# Appendix: Evaporative self-cooling of a solid trimethylindium source

## Result, symbols and shared premises

A vessel of solid trimethylindium feeds a multiwafer InP reactor. Carrier gas sweeps over the solid, leaves saturated with trimethylindium vapour and carries the vapour away at the molar rate $n$. Sublimation takes up heat, so the solid settles at a temperature $T$ below the temperature $T_b$ of the surrounding bath, and its vapour pressure falls with it. The linearised steady output is

$$n=\frac{n_0}{1+b},\qquad b=\frac{n_0H^2}{GRT_b^2}.$$

Here $n_0$ is the output that the same carrier flow would give with the solid at $T_b$, $H$ is the enthalpy of sublimation per mole of vapour, $G$ is the heat conductance between bath and solid in watts per kelvin, and $R$ is the gas constant. Temperatures are absolute. The temperature drop $\theta=T_b-T$ is counted positive when the solid is colder than the bath.

Both derivations rest on the following premises.

1. The solid has one temperature $T$, and the vapour leaves in equilibrium with it, at the partial pressure $p(T)$. The value at the bath temperature is $p_0=p(T_b)$.
2. The gas is an ideal mixture, and the carrier does not dissolve in the solid. The total pressure $P$ and the molar carrier flow $F$ are fixed.
3. The vapour is dilute. Saturated gas holds $p/(P-p)$ moles of vapour per mole of carrier, which to first order in $p/P$ is $p/P$. Hence
$$n=\frac{Fp(T)}{P},\qquad n_0=\frac{Fp_0}{P},\qquad \frac{n}{n_0}=\frac{p(T)}{p_0}.$$
4. Heat reaches the solid from the bath at the rate $G\theta$ with constant $G$. The carrier enters at the temperature $T$ and so brings no net sensible heat.
5. The enthalpy $H$ is constant between $T$ and $T_b$.

In a time $dt$ the amount $n\,dt$ sublimes at constant temperature and total pressure, which takes up the heat $Hn\,dt$. The solid that remains keeps its temperature, and hence its molar enthalpy, when the supply equals this demand:

$$G\theta=Hn.$$

This is the steady heat balance. It contains two unknowns, $\theta$ and $n$. The two derivations differ in how they obtain the second relation between them: the first from the local slope of the equilibrium curve, the second from the entropy produced in a closed cycle.

## First derivation: slope of the equilibrium curve

Equilibrium between solid and vapour requires equal chemical potentials, $\mu_s(T,P)=\mu_v(T,p)$. Let the temperature change by $dT$ at fixed total pressure. The solid feels the constant pressure $P$, so its potential changes by $-s_s\,dT$, where $s_s$ is its molar entropy. The potential of the ideal vapour changes by $-s_v\,dT+RT\,d\ln p$, where $s_v$ is its molar entropy at $T$ and $p$. The two changes are equal along the equilibrium curve:

$$RT\,d\ln p=(s_v-s_s)\,dT.$$

Since the potentials are equal, the difference in molar enthalpy is $H=T(s_v-s_s)$. This gives the Clausius–Clapeyron equation for a solid under an inert gas at fixed total pressure,

$$\frac{d\ln p}{dT}=\frac{H}{RT^2}.$$

The output is proportional to $p$ at fixed $F$ and $P$. Its slope at the bath temperature is therefore

$$\left.\frac{dn}{dT}\right|_{T_b}=\frac{n_0H}{RT_b^2}.$$

Now replace the curve $n(T)$ by its tangent at $T_b$. With $T-T_b=-\theta$,

$$n=n_0\left(1-\frac{H\theta}{RT_b^2}\right).$$

The heat balance supplies $\theta=Hn/G$. Insertion gives

$$n=n_0-\frac{n_0H^2}{GRT_b^2}\,n=n_0-bn.$$

Collecting the terms in $n$ yields $n(1+b)=n_0$, which is the stated result. The temperature drop follows from the heat balance:

$$\theta=\frac{Hn_0}{G(1+b)}.$$

The term $bn$ is a negative feedback. A larger output cools the solid, and the colder solid lowers the output. The final $n$, rather than $n_0$, multiplies $b$ because the steady cooling is set by the vapour that actually leaves.

## Second derivation: entropy produced in a closed cycle

This route uses neither the Clausius–Clapeyron equation nor the slope of the vapour-pressure curve. It lets the same source run in a cycle with the bath as the one heat reservoir and counts the entropy produced.

Replace the carrier sweep by a membrane that passes trimethylindium vapour alone. Carrier gas at rest keeps the solid under the total pressure $P$. Vapour is drawn off behind the membrane at the pressure $p$ and the rate $n$. The solid has the same $T$ and $P$ as before and needs the same heat $Hn$, so the heat balance is unchanged. An ideal machine returns the vapour to the source as solid in four steps.

**Sublimation.** The heat $Hn=G\theta$ flows from the bath at $T_b$ to the solid at $T$, and vapour leaves at $T$ and $p$.

**Heat exchange.** The vapour is warmed from $T$ to $T_b$ at the pressure $p$ by the returning solid, which cools from $T_b$ to $T$. The constancy of $H$ makes the molar heat capacities of vapour and solid equal, because their difference is $dH/dT$. The two equal molar flows then exchange heat in counterflow with a vanishing temperature difference, so this step produces no entropy and takes no heat from the bath.

**Compression.** The vapour is compressed reversibly and isothermally at $T_b$ from $p$ to $p_0$. The power required is
$$n\int_p^{p_0}\frac{RT_b}{p'}\,dp'=nRT_b\ln\frac{p_0}{p}.$$
The enthalpy of an ideal gas does not change at constant temperature, so this power passes to the bath as heat.

**Deposition.** The vapour at $T_b$ and $p_0$ is in equilibrium with solid at $T_b$ under the pressure $P$. It deposits reversibly through a second membrane and gives the heat $nH$ to the bath.

The machine and the source are in a steady state and store no entropy. The bath gives up $nH$ in the first step and receives the same amount in the last. Its net gain is the heat of compression, and its entropy therefore grows at the rate

$$\dot S_{\rm bath}=nR\ln\frac{p_0}{p}.$$

The one irreversible process is the flow of heat from $T_b$ to $T$. It produces entropy at the rate

$$\sigma=G\theta\left(\frac1T-\frac1{T_b}\right)=\frac{G\theta^2}{TT_b}.$$

All produced entropy ends in the bath, so the two rates are equal. With $p_0/p=n_0/n$ from the dilution premise,

$$nR\ln\frac{n_0}{n}=\frac{G\theta^2}{TT_b}.$$

Insert $\theta=Hn/G$ and divide by $n$:

$$R\ln\frac{n_0}{n}=\frac{nH^2}{GTT_b}.$$

It remains to linearise. To first order in the loss $n_0-n$, the logarithm is $(n_0-n)/n_0$. On the right, the fraction equals $H\theta/(TT_b)$ and is already of first order in $\theta$, so replacing $T$ by $T_b$ changes it at second order. The relation becomes

$$\frac{n_0-n}{n_0}=\frac{nH^2}{GRT_b^2}.$$

Multiplication by $n_0$ gives $n_0-n=bn$, and again $n=n_0/(1+b)$.

The cycle also gives $b$ a thermodynamic meaning. In the linearised relation, $RT_b$ times the relative loss of output equals the work needed to restore one mole of vapour from $p$ to $p_0$. That work is $T_b$ times the entropy produced per mole by the heat flow.

## What each route assumes

The routes share the heat balance, the saturated outlet, the dilution relation and the ideal vapour. They are independent in the step that links output to temperature.

| Point | First derivation | Second derivation |
|---|---|---|
| Link between $n$ and $\theta$ | equal chemical potentials along the equilibrium curve | entropy balance of a closed cycle |
| Role of the bath | source of heat at $T_b$ | source and sink of heat at constant $T_b$ |
| Use of constant $H$ | same $H$ in slope and heat balance | equal heat capacities in the exchanger |
| Idealised devices | none | membranes, reversible compressor, balanced exchanger |
| Linearised quantity | $n(T)$ about $T_b$ | $\ln(n_0/n)$ about $n_0$, and $T$ in the product $TT_b$ |

The first derivation needs a differentiable equilibrium curve at $T_b$. It tolerates a smooth variation of $H$ at the order retained: the value at $T$ differs from that at $T_b$ by a term proportional to $\theta$, and this term multiplies a loss that is itself proportional to $\theta$.

The second derivation, as written, needs constant $H$ over the whole interval, since otherwise the exchanger would not be balanced. In return it yields the relation between $n$ and $T$ over a finite temperature drop without solving a differential equation. The devices serve the entropy count and need not be present in the source, because $p$ is fixed by the state of the solid.

## The full balance and the sign of the remainder

Integration of the Clausius–Clapeyron equation with constant $H$ gives

$$\frac{n}{n_0}=\exp\left[-\frac HR\left(\frac1T-\frac1{T_b}\right)\right],$$

which is also the entropy balance of the cycle before linearisation. Let $u=n/n_0$ and $\varepsilon=RT_b/H$. The heat balance gives $\theta/T_b=b\varepsilon u$, and the full balance becomes

$$u=\exp\left(-\frac{bu}{1-b\varepsilon u}\right).$$

Its expansion for small $b$ is

$$u=1-b+\left(\tfrac32-\varepsilon\right)b^2+\dots$$

The linearised result expands as $1-b+b^2-\dots$. The two agree to first order in $b$ and differ at second order by $(\tfrac12-\varepsilon)b^2$.

The sign of the difference can be fixed without an expansion. The second derivative of the saturation curve is

$$\frac{d^2n}{dT^2}=\frac{nH}{RT^3}\left(\frac{H}{RT}-2\right).$$

For $H>2RT_b$ it is positive at every $T$ below $T_b$, so the curve lies above its tangent there. The heat balance, read as $n=G(T_b-T)/H$, is a line that falls with $T$. It meets the higher, rising curve at a lower temperature and hence at a larger output than it meets the tangent. Under this condition the linearised result underestimates the steady output of the full balance.

## Consequences for delivery

In reciprocal form the result reads

$$\frac1n=\frac1{n_0}+\frac1{n_c},\qquad n_c=\frac{GRT_b^2}{H^2}.$$

In the linearised law the output approaches $n_c$ as the carrier flow grows. The carrier flow that delivers a chosen output $n<n_c$ is

$$F=\frac{P}{p_0}\,\frac{n}{1-n/n_c}.$$

If the flow is divided equally among $N$ identical vessels, each with its own conductance $G$ to the bath, each has the bath-temperature output $n_0/N$ and the parameter $b/N$. The summed output is $n_0/(1+b/N)$.

The output also drifts when the flow is started with the solid at $T_b$. Let $C$ be the heat capacity of the source, taken as constant. The heat balance becomes $C\,d\theta/dt=Hn-G\theta$, and with the tangent for $n$ its solution is

$$n(t)=n_0\left[1-\frac{b}{1+b}\left(1-e^{-t/\tau}\right)\right],\qquad \tau=\frac{C}{G(1+b)}.$$

The output starts at $n_0$ and relaxes to $n_0/(1+b)$. The feedback shortens the relaxation time by the same factor $1+b$ that reduces the output.

## Numbers for a model source

Take a model source with a bath at 290 K, a total pressure of 40000 Pa and a carrier flow of 0.001 mol/s. Its assumed properties are a vapour pressure of 200 Pa at the bath temperature, a sublimation enthalpy of 60000 J/mol and a heat conductance of 0.2 W/K. The results belong to this model and are not measured properties of trimethylindium.

The ratio $p_0/P$ is 0.00500. The bath-temperature output is $n_0=$ 5.00 × 10⁻⁶ mol/s, and the feedback parameter is $b=$ 0.129. The linearised output is 4.43 × 10⁻⁶ mol/s, a loss of 11.4 percent, with a temperature drop of 1.33 K. The full balance gives 4.46 × 10⁻⁶ mol/s and a drop of 1.34 K. The condition $H>2RT_b$ is met, and the full output is the larger one.

How much output does a larger carrier flow still gain when the solid cools itself? The figure plots $n$ against $F$ from the linearised law and from the full balance, together with $n_0$ and the limit $n_c$ of the linearised law, for $T_b=$ 290 K, $P=$ 40000 Pa, $p_0=$ 200 Pa, $H=$ 60000 J/mol and $G=$ 0.2 W/K. Both outputs keep rising but fall ever further behind $n_0$, and the linearised law increasingly underestimates the full balance.

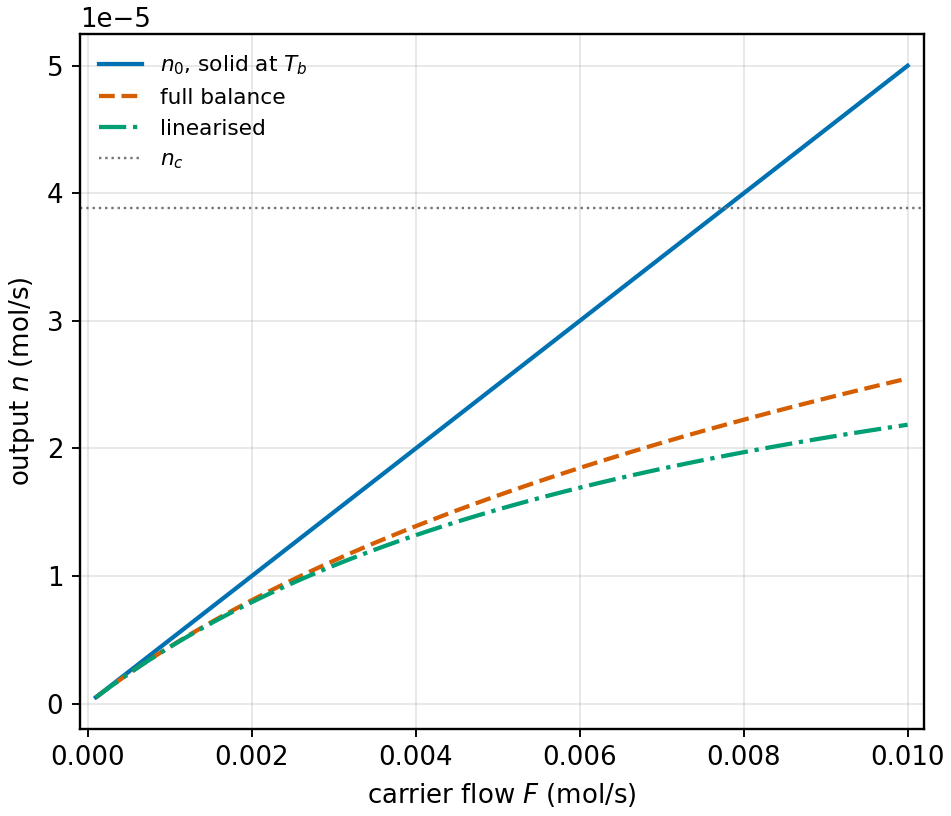

The table varies the carrier flow at fixed conductance.

| $F$ (mol/s) | $b$ | $n/n_0$, linearised | $n/n_0$, full balance |
|---|---|---|---|
| 0.0005 | 0.0644 | 0.940 | 0.941 |
| 0.001 | 0.129 | 0.886 | 0.891 |
| 0.002 | 0.257 | 0.795 | 0.810 |
| 0.004 | 0.515 | 0.660 | 0.695 |

To restore the output to the value $n_0$ of the second row, the linearised law requires a carrier flow of 0.00115 mol/s. Dividing the original flow between two identical vessels instead reduces the loss to 6.05 percent. With an assumed heat capacity of 400 J/K for the single vessel, its output relaxes with the time constant 1770 s.